LINEAR TRANSISTOR CURRENT WITH A GATE BREAKDOWN SPOT

1. Result

A uniform linear channel of resistance R has its source grounded and its drain at Vd. A breakdown spot in the gate oxide injects a current Ig at the fractional distance s from the source. Then

Id = Vd/R − s Ig  (1)
Is = Vd/R + (1 − s) Ig  (2)

At fixed Ig > 0 the drain current changes sign at

Vr = s R Ig.  (3)

Sign conventions:
• Id is positive when conventional current enters the channel from the drain terminal.
• Is is positive when conventional current leaves the channel through the source terminal.
• Ig is positive when conventional current enters the channel from the gate.
• All voltages are referred to the source.

2. Premises

P1. The device is an n-channel transistor in steady state. Its channel is a rectangular sheet, 0 < x < L and 0 < y < W, with the source at x = 0 and the drain at x = L.

P2. The sheet conductance G is the same at every point and does not depend on the local channel potential V. Section 8 replaces this premise by the gradual-channel law.

P3. The two contacts are equipotentials: V = 0 at x = 0 and V = Vd at x = L. Section 6 adds series resistances.

P4. No current crosses the side edges y = 0 and y = W, and none flows to the substrate.

P5. The gate current enters at x = sL, with 0 < s < 1. Its distribution across the width is arbitrary, so a small spot is included.

P6. Ig has a given value. Section 7 replaces this premise by an ohmic spot.

3. Reduction to one dimension

A spot is small in both directions, so the current near it spreads in two dimensions. Averaging over the width removes this complication from the terminal currents.

Let K be the sheet current density, in current per width. Ohm's law and charge conservation read

K = −G ∇V,
∂Kx/∂x + ∂Ky/∂y = g(x, y),

where g is the gate current entering per unit area.

Define the total current flowing towards the source, and the width-averaged potential:

I(x) = −∫ Kx dy,
φ(x) = (1/W) ∫ V dy,

both integrals running from y = 0 to y = W. The minus sign is there because current from drain to source flows towards smaller x.

Step 1. Integrate Ohm's law over y. Since G is constant, it comes out of the integral:

I = G W dφ/dx.

With u = x/L and R = L/(G W) this becomes

dφ/du = R I.  (4)

Step 2. Integrate charge conservation over y. The term in Ky gives Ky(W) − Ky(0), which is zero by P4. Hence

dI/dx = −∫ g dy.  (5)

By P5 the right side vanishes except at x = sL, where its integral over x is −Ig. The current I is therefore constant on each side of the spot:

I = Is for 0 < u < s,
I = Id for s < u < 1,
Is − Id = Ig.  (6)

Equations (4) and (6) contain no trace of the position of the spot across the width. The terminal currents therefore depend on its position through s alone.

4. Solution

Integrate (4) from source to drain. By P3, φ(0) = 0 and φ(1) = Vd, so

Vd = R [s Is + (1 − s) Id].  (7)

Insert Is = Id + Ig from (6):

Vd = R [s Id + s Ig + Id − s Id] = R (Id + s Ig).

Solving for Id gives (1). Adding Ig gives (2).

The width-averaged potential at the spot follows by integrating (4) from 0 to s:

φs = s R Is = s Vd + s(1 − s) R Ig.  (8)

The drain side must give the same value:

φs = Vd − (1 − s) R Id
= Vd − (1 − s) Vd + s(1 − s) R Ig
= s Vd + s(1 − s) R Ig.

The two sides agree.

Division of the injected current. At Vd = 0 both contacts are grounded. Then Id = −s Ig, so a current s Ig leaves through the drain and (1 − s) Ig leaves through the source. The two paths have resistances (1 − s)R and sR, and the current divides in inverse proportion to them. Because the equations are linear, the currents at any Vd are these two plus the undisturbed current Vd/R.

Energy check. The one-dimensional channel described by (4) dissipates

P = R [s Is² + (1 − s) Id²].

Inserting (1) and (2), the terms in Vd Ig are

2 Vd Ig [s(1 − s) − (1 − s)s] = 0,

and the terms in Ig² are

R Ig² [s(1 − s)² + (1 − s)s²] = s(1 − s) R Ig².

Thus P = Vd²/R + s(1 − s) R Ig². The power delivered to this channel by the drain and by the injected current is

Vd Id + φs Ig = Vd²/R − s Vd Ig + s Vd Ig + s(1 − s) R Ig²,

which is the same.

5. Reversal of the drain current

With (3), equation (1) becomes

Id = (Vd − Vr)/R.  (9)

At fixed Ig the spot shifts the line Id(Vd) along the voltage axis by Vr and leaves its slope at 1/R.

The sign change has a direct meaning in terms of potentials. From (8),

φs − Vd = (1 − s)(s R Ig − Vd) = (1 − s)(Vr − Vd).  (10)

For 0 ≤ Vd < Vr the averaged potential at the spot lies above that of the drain, and hence above that of the source, so current runs from the spot to both contacts. For Vd > Vr it lies below that of the drain, and current enters from the drain. At Vd = Vr the segment between spot and drain carries no net current, and the source current equals Ig.

For 0 < Vd < Vr the product Vd Id is negative: the drain supply takes up power that the gate supply delivers.

If current leaves the channel through the spot, Ig < 0. Equation (1) then gives an increased drain current for Vd > 0. The source current (2) changes sign instead, at Vd = (1 − s) R |Ig|.

Position from terminal currents. Equations (1) and (6) give

s = (Vd/R − Id)/(Is − Id).  (11)

At Vd = 0 this reduces to s = −Id/(Is − Id), which does not require R.

6. Two extensions at fixed gate current

Distributed leakage. Let j(u) du be the gate current entering between u and u + du, with total Ig ≠ 0. Equation (5) gives

I(u) = Id + ∫ j(w) dw, from w = u to w = 1.

Integrate over u from 0 to 1. In the double integral, the current j(w) is counted for every u between 0 and w, which gives the weight w:

Vd = R [Id + ∫ w j(w) dw], from w = 0 to w = 1.

Equation (1) therefore holds with s replaced by the current-weighted mean position

s̄ = (1/Ig) ∫ w j(w) dw.  (12)

For leakage uniform along the channel, s̄ = 1/2. Several spots with currents Ik at positions sk give s̄ Ig = Σ sk Ik.

Series resistance. Let RS and RD lie between the channel ends and the terminals, and let Vd be the terminal voltage. RS carries Is and RD carries Id, so

Vd = RS Is + R [s Is + (1 − s) Id] + RD Id
= (RS + R + RD) Id + (RS + sR) Ig.

This has the form of (1) with

R → RS + R + RD,
s → (RS + sR)/(RS + R + RD).  (13)

The quantity found from the terminal currents is thus the fraction of the total resistance that lies on the source side of the spot. For s → 0 it tends to RS/(RS + R + RD), not to zero.

7. Ohmic spot

Now replace P6. Let the gate be held at Vg, and let the path from the gate to the width-averaged channel potential at the spot be ohmic:

Vg − φs = Rb Ig.  (14)

Rb includes the spreading resistance near the spot. This is consistent: with Ig = 0 the potential is Vd x/L, independent of y, so the difference between the local potential at x = sL and φs comes from Ig alone. By linearity it is proportional to Ig.

Insert (8) into (14):

Vg − s Vd = [Rb + s(1 − s)R] Ig.

With D = Rb + s(1 − s)R,

Ig = (Vg − s Vd)/D.  (15)

Insert this into (1) and collect the terms in Vd:

Id = [Vd (D + s²R) − s R Vg]/(R D).

Since D + s²R = Rb + sR,

Id = [(Rb + sR) Vd − s R Vg]/(R D).  (16)

The drain current vanishes at

Vr′ = s R Vg/(Rb + sR).  (17)

This is a voltage divider. With Id = 0 there is no drop between spot and drain, so φs = Vd, while the gate voltage divides between Rb and the source segment sR.

The slope at fixed Vg is

dId/dVd = (Rb + sR)/(R D) = 1/R + s²/D,  (18)

which exceeds 1/R. Raising Vd raises the potential at the spot, lowers Ig by (15), and so reduces the current subtracted from Vd/R. Equation (3) remains true at the reversal point provided that Ig is taken at that same drain voltage.

8. Dependence of the channel charge on potential

Now restore P6 and replace P2 by the gradual-channel law with constant mobility. With the overdrive Vov = Vg − VT and V < Vov everywhere in the channel,

K = −G (1 − V/Vov) ∇V,

where G is the sheet conductance at V = 0. Define

U(V) = V − V²/(2Vov).

Then ∇U = (1 − V/Vov) ∇V, so K = −G ∇U. The function U obeys the equations that V obeyed in section 3, with contact values 0 and U(Vd). Repeating the steps with U gives

Id = [Vd − Vd²/(2Vov)]/R − s Ig,  (19)
Is = [Vd − Vd²/(2Vov)]/R + (1 − s) Ig.  (20)

R is now the channel resistance in the limit of zero drain bias without gate current. The terms in Ig are unchanged. The undisturbed term is reduced by the fraction Vd/(2Vov), so (1) and (2) are the limit of (19) and (20) for Vd ≪ 2Vov.

The reversal voltage solves U(Vd) = s R Ig. The root below Vov is

Vr″ = Vov [1 − √(1 − 2 s R Ig/Vov)],  (21)

with 2 s R Ig < Vov.

9. Numerical illustration: HfO₂ transistor, spot near the source

Take a model n-channel transistor with an HfO₂ gate oxide at Vd = 50 mV. The oxide enters through the position and current of its breakdown spot. Assumed parameters of the model are:

• channel resistance R = 5 kΩ
• spot position s = 0.1
• gate current Ig = 40 µA at the stated drain bias
• gate voltage Vg = 1.2 V
• threshold voltage VT = 0.4 V

Series resistances are set to zero, and V < Vov is assumed up to the edge of the spot.

Linear channel, equations (1) to (3) and (8):

Undisturbed current: Vd/R = 10 µA
Part of Ig subtracted at the drain: s Ig = 4 µA
Part of Ig added at the source: (1 − s) Ig = 36 µA
Drain current: Id = 6 µA
Source current: Is = 46 µA
Averaged potential at the spot: φs = 23 mV
Reversal voltage at fixed Ig: Vr = 20 mV

The drain current is still positive, because Vd exceeds Vr. By (9) the spot has removed the fraction Vr/Vd = 40 % of the undisturbed drain current. The difference Is − Id returns the assumed gate current.

The drain current Id of the linear channel is plotted against Vd at fixed R = 5 kΩ and s = 0.1, once without gate current and once with Ig held at 40 µA. The spot lowers the line by s Ig at every drain voltage and leaves its slope unchanged. Below Vr = 20 mV the drain current is negative.

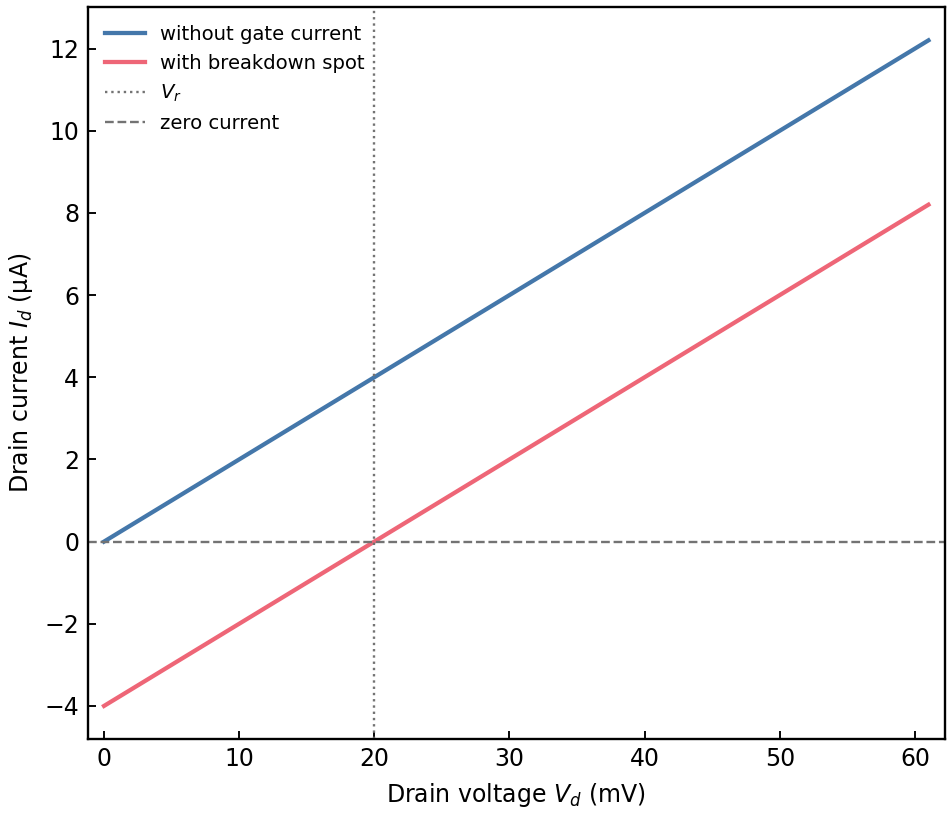

Ohmic spot. Equation (14), applied at the stated bias, fixes Rb = 29.4 kΩ. Equation (17) then places the reversal at 20.05 mV. This lies above Vr because, by (15), Ig grows as Vd is lowered.

Gradual channel. With Vov = 0.800 V and the same fixed Ig, equation (19) gives Id = 5.69 µA, and equation (21) gives a reversal voltage of 20.26 mV. The undisturbed term is reduced by 3.12 %.

For this model, a drain bias of 50 mV therefore gives Id = 6 µA and Is = 46 µA in the linear channel.